# Rowland circle and slit-limited resolution of a concave grating

## 1. Premises and conventions

- All rays lie in one plane, perpendicular to the grooves. The surface cuts this plane in a circular arc of radius $R$.
- The pole $O$ of the grating is the origin. The $x$ axis is the normal at $O$, pointing to the centre of curvature. The coordinate $w$ runs along the tangent at $O$.
- The groove density $N$ is constant along $w$, so groove number $n$ sits at $w=n/N$.
- The source $A$ is at $(x,w)=(r\cos\alpha,\;r\sin\alpha)$ and the image $B$ at $(r'\cos\beta,\;r'\sin\beta)$. Angles are measured from the normal and carry a sign. Here $\alpha>0>\beta$: the two beams lie on opposite sides of the normal.
- A real image has $r'>0$. A virtual image has $r'<0$, and its path $PB$ counts as negative.
- The order $m$ is positive if the path $A\to P\to B$ shortens by $m\lambda$ from one groove to the next in the direction of $+w$.
- Slits are perpendicular to the principal ray, uniformly lit and treated by ray optics.

Let $L(w)=AP+PB$ be the path over the surface point $P$ at $w$. The wavelets from all grooves arrive at $B$ in phase if

$$F(w)=L(w)+Nm\lambda\,w$$

is independent of $w$. The task is to cancel the powers of $w$ in $F$, lowest first.

## 2. Expansion of one leg

The point $P=(x,w)$ lies on a circle of radius $R$ through $O$, so

$$x^2+w^2=2Rx,\qquad x=\frac{w^2}{2R}+O(w^4).$$

The squared distance from the source is

$$AP^2=(r\cos\alpha-x)^2+(r\sin\alpha-w)^2=r^2-2rw\sin\alpha+2x(R-r\cos\alpha),$$

where the circle equation replaced $x^2+w^2$. Write $AP=r\sqrt{1+u}$ with

$$u=-\frac{2w\sin\alpha}{r}+w^2\left(\frac1{r^2}-\frac{\cos\alpha}{rR}\right)+O(w^4)$$

and use $\sqrt{1+u}=1+\frac u2-\frac{u^2}8+\frac{u^3}{16}-\dots$ Collect powers of $w$:

- $w^1$: $\;-\sin\alpha$.
- $w^2$: $\;\frac12\left(\frac1r-\frac{\cos\alpha}R\right)-\frac{\sin^2\alpha}{2r}=\frac12 T_\alpha$, with $T_\alpha=\frac{\cos^2\alpha}{r}-\frac{\cos\alpha}{R}$.
- $w^3$: $\;\frac{\sin\alpha}{2r}\left(\frac1r-\frac{\cos\alpha}R\right)-\frac{\sin^3\alpha}{2r^2}=\frac{\sin\alpha}{2r}T_\alpha$.

The leg $PB$ follows by $r\to r'$, $\alpha\to\beta$, with $T_\beta=\frac{\cos^2\beta}{r'}-\frac{\cos\beta}{R}$. For $r'<0$ the same series holds, since $r'\sqrt{1+u}$ is then the negative path of the convention.

## 3. Conditions order by order

**First order** gives the grating equation:

$$\sin\alpha+\sin\beta=Nm\lambda.$$

**Second order** gives the focus:

$$\frac{\cos^2\alpha}{r}-\frac{\cos\alpha}{R}+\frac{\cos^2\beta}{r'}-\frac{\cos\beta}{R}=0 .$$

**Third order** gives freedom from coma:

$$\frac{\sin\alpha}{r}T_\alpha+\frac{\sin\beta}{r'}T_\beta=0 .$$

Insert the focus condition $T_\beta=-T_\alpha$ into the third-order condition:

$$T_\alpha\left(\frac{\sin\alpha}{r}-\frac{\sin\beta}{r'}\right)=0 .$$

For a real source and a real image with $\alpha>0>\beta$, the bracket is positive. Hence $T_\alpha=T_\beta=0$, that is

$$r=R\cos\alpha,\qquad r'=R\cos\beta .$$

A point with $r=R\cos\alpha$ satisfies $r^2=R\,(r\cos\alpha)$, or $x^2+w^2=Rx$. This is a circle of diameter $R$ that touches the grating at its pole: the Rowland circle. Source and image both lie on it.

## 4. What remains on the Rowland circle

Put $r=R\cos\alpha$ into $AP^2$ and use $2Rx=w^2+x^2$:

$$AP^2=(R\cos\alpha-w\sin\alpha)^2+x^2\sin^2\alpha .$$

The first square alone would give a path linear in $w$. The second term adds $x^2\sin^2\alpha/(2R\cos\alpha)$ in leading order, with $x^2=w^4/(4R^2)$. Both legs together leave

$$F(w)-F(0)=\frac{w^4}{8R^3}\left(\sin\alpha\tan\alpha+\sin\beta\tan\beta\right)+O(w^5).$$

To turn such a remainder into a wavelength error, let $\lambda_w$ be the wavelength that travels from $A$ over the grooves near $w$ to $B$. Neighbouring grooves there are in phase if $L'(w)=-Nm\lambda_w$. Subtracting this from $F'(w)=L'(w)+Nm\lambda$ gives

$$\lambda_w-\lambda=-\frac{F'(w)}{Nm}.$$

## 5. Slit-limited resolution

**Entrance slit.** A slit of width $s$ subtends $\delta\alpha=s/r$ at the pole. At fixed $\beta$ the differential of the grating equation is $\cos\alpha\,\delta\alpha=Nm\,\delta\lambda$, so

$$\Delta\lambda=\frac{s\cos\alpha}{N|m|\,r}.$$

**Exit slit.** A slit of width $s'$ subtends $s'/|r'|$. At fixed $\alpha$,

$$\Delta\lambda'=\frac{s'\cos\beta}{N|m|\,|r'|}.$$

**On the Rowland circle** $r/\cos\alpha=r'/\cos\beta=R$, and each slit contributes

$$\Delta\lambda=\frac{s}{N|m|R},\qquad \Delta\lambda'=\frac{s'}{N|m|R}.$$

The angles have dropped out.

**Both slits together.** At fixed $\lambda$, $\cos\alpha\,\delta\alpha+\cos\beta\,\delta\beta=0$. The entrance slit therefore has an image of width

$$|r'\,\delta\beta|=s\,\frac{\cos\alpha}{\cos\beta}\,\frac{|r'|}{r},$$

which equals $s$ on the Rowland circle. A wavelength offset $\delta\lambda$ shifts this image by $y=NmR\,\delta\lambda$. With $s'=s$ the overlap of image and exit slit is $s-|y|$ for $|y|<s$, a triangle. It falls to half at $|y|=s/2$, so its full width at half maximum is $y=s$, or $\Delta\lambda=s/(N|m|R)$. Two equal slits give the same half-maximum width as one slit gives full width.

## 6. Plane grating

Let $R\to\infty$. The focus condition becomes $\cos^2\alpha/r+\cos^2\beta/r'=0$, hence

$$r'=-r\left(\frac{\cos\beta}{\cos\alpha}\right)^2=-c_{\rm ff}^2\,r,\qquad c_{\rm ff}=\frac{\cos\beta}{\cos\alpha}.$$

For a real source the image is virtual. At constant $c_{\rm ff}$ and $r$ its distance does not change with wavelength.

**Image width.** The formula of section 5 gives $s\,c_{\rm ff}^2/c_{\rm ff}=c_{\rm ff}\,s$.

**Exit slit.** Let a later mirror of lateral magnification $M>0$ image $B$ onto an exit slit of width $s'$. This slit acts as one of width $s'/M$ at $B$:

$$\Delta\lambda'=\frac{s'\cos\beta}{N|m|M\,c_{\rm ff}^2r}=\frac{s'\cos\alpha}{N|m|M\,c_{\rm ff}\,r}.$$

It equals the entrance contribution if $s'=Mc_{\rm ff}s$, which is the width of the entrance-slit image there.

**Coma.** The coefficient of $w^3$ in $F$ is

$$C_3=\frac{\sin\alpha\cos^2\alpha}{2r^2}+\frac{\sin\beta\cos^2\beta}{2r'^2}=\frac{\cos^2\alpha}{2r^2}\left(\sin\alpha+\frac{\sin\beta}{c_{\rm ff}^2}\right).$$

For $c_{\rm ff}>1$ we have $|\beta|<\alpha$, so the bracket is positive and coma remains. With $F'=3C_3w^2$ in this order, grooves out to $|w|=w_0$ spread the wavelength by

$$\Delta\lambda_{\rm coma}=\frac{3C_3w_0^2}{N|m|}.$$

## 7. Angles at fixed $c_{\rm ff}$

Let $g=Nm\lambda>0$ and $c_{\rm ff}>1$. Put $\sin\beta=g-\sin\alpha$ into $\cos^2\beta=c_{\rm ff}^2\cos^2\alpha$:

$$(c_{\rm ff}^2-1)\sin^2\alpha+2g\sin\alpha-(c_{\rm ff}^2-1+g^2)=0 .$$

The product of the roots is negative, so one root is positive:

$$\sin\alpha=\sqrt{1+\left(\frac{c_{\rm ff}\,g}{c_{\rm ff}^2-1}\right)^2}-\frac{g}{c_{\rm ff}^2-1}.$$

Then $\sin\beta=g-\sin\alpha$. The result has $\beta<0$ if $\sin\alpha>g$, which reduces to $g<\sqrt{c_{\rm ff}^2-1}/c_{\rm ff}$.

## 8. Illustration: plane grating at the Ni $L_3$ edge

The grating runs at $c_{\rm ff}=$ 2.25 in order $m=1$. The edge is modelled by an assumed photon energy $E=$ 850 eV. The instrument is a model with these assumed parameters: $N=$ 1200 mm$^{-1}$, $r=$ 20 m, $s=$ 0.05 mm and $w_0=$ 50 mm.

1. **Wavelength.** $\lambda=hc/E=$ 1.459 nm, so $g=N\lambda=$ 0.00175. This satisfies the bound of section 7.
2. **Angles.** $\alpha=$ 88.32° and $\beta=$ −86.22°, with $\cos\alpha=$ 0.0293.
3. **Image.** $r'=-c_{\rm ff}^2r=$ −101.2 m. The virtual image of the slit is $c_{\rm ff}s=$ 0.113 mm wide.
4. **Slit-limited width.** $\Delta\lambda=s\cos\alpha/(Nr)=$ 6.11 × 10⁻⁵ nm. From $E=hc/\lambda$, $\Delta E=E\,\Delta\lambda/\lambda$ to first order:

   $\Delta E=$ 35.6 meV, and $E/\Delta E=$ 2.39 × 10⁴.

5. **Rowland equivalent.** A concave grating with the same $N$, $m$ and $s$ has this $\Delta\lambda$ on its Rowland circle if $R=r/\cos\alpha=$ 682 m.
6. **Coma.** $E\,\Delta\lambda_{\rm coma}/\lambda=$ 3.14 meV, which is smaller than the slit contribution. In this model the slit sets the larger of the two widths.

The plot below shows the slit and coma contributions against $c_{\rm ff}$ for $E=$ 850 eV, $m=1$, $N=$ 1200 mm$^{-1}$, $r=$ 20 m and $s=$ 0.05 mm, with coma drawn for $w_0=$ 50 mm and $w_0=$ 200 mm. All three widths shrink as $c_{\rm ff}$ grows, and for the smaller $w_0$ the slit contribution stays the larger one over the whole range. For the larger $w_0$ coma exceeds it at low $c_{\rm ff}$ but falls faster, so the slit contribution is again the larger one at high $c_{\rm ff}$.

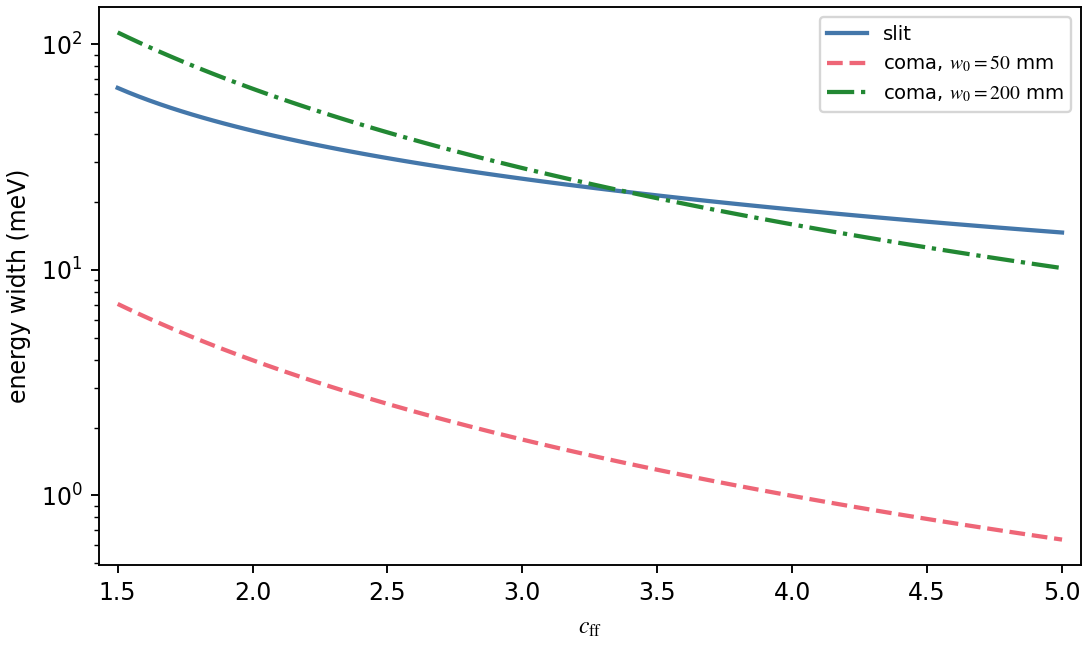

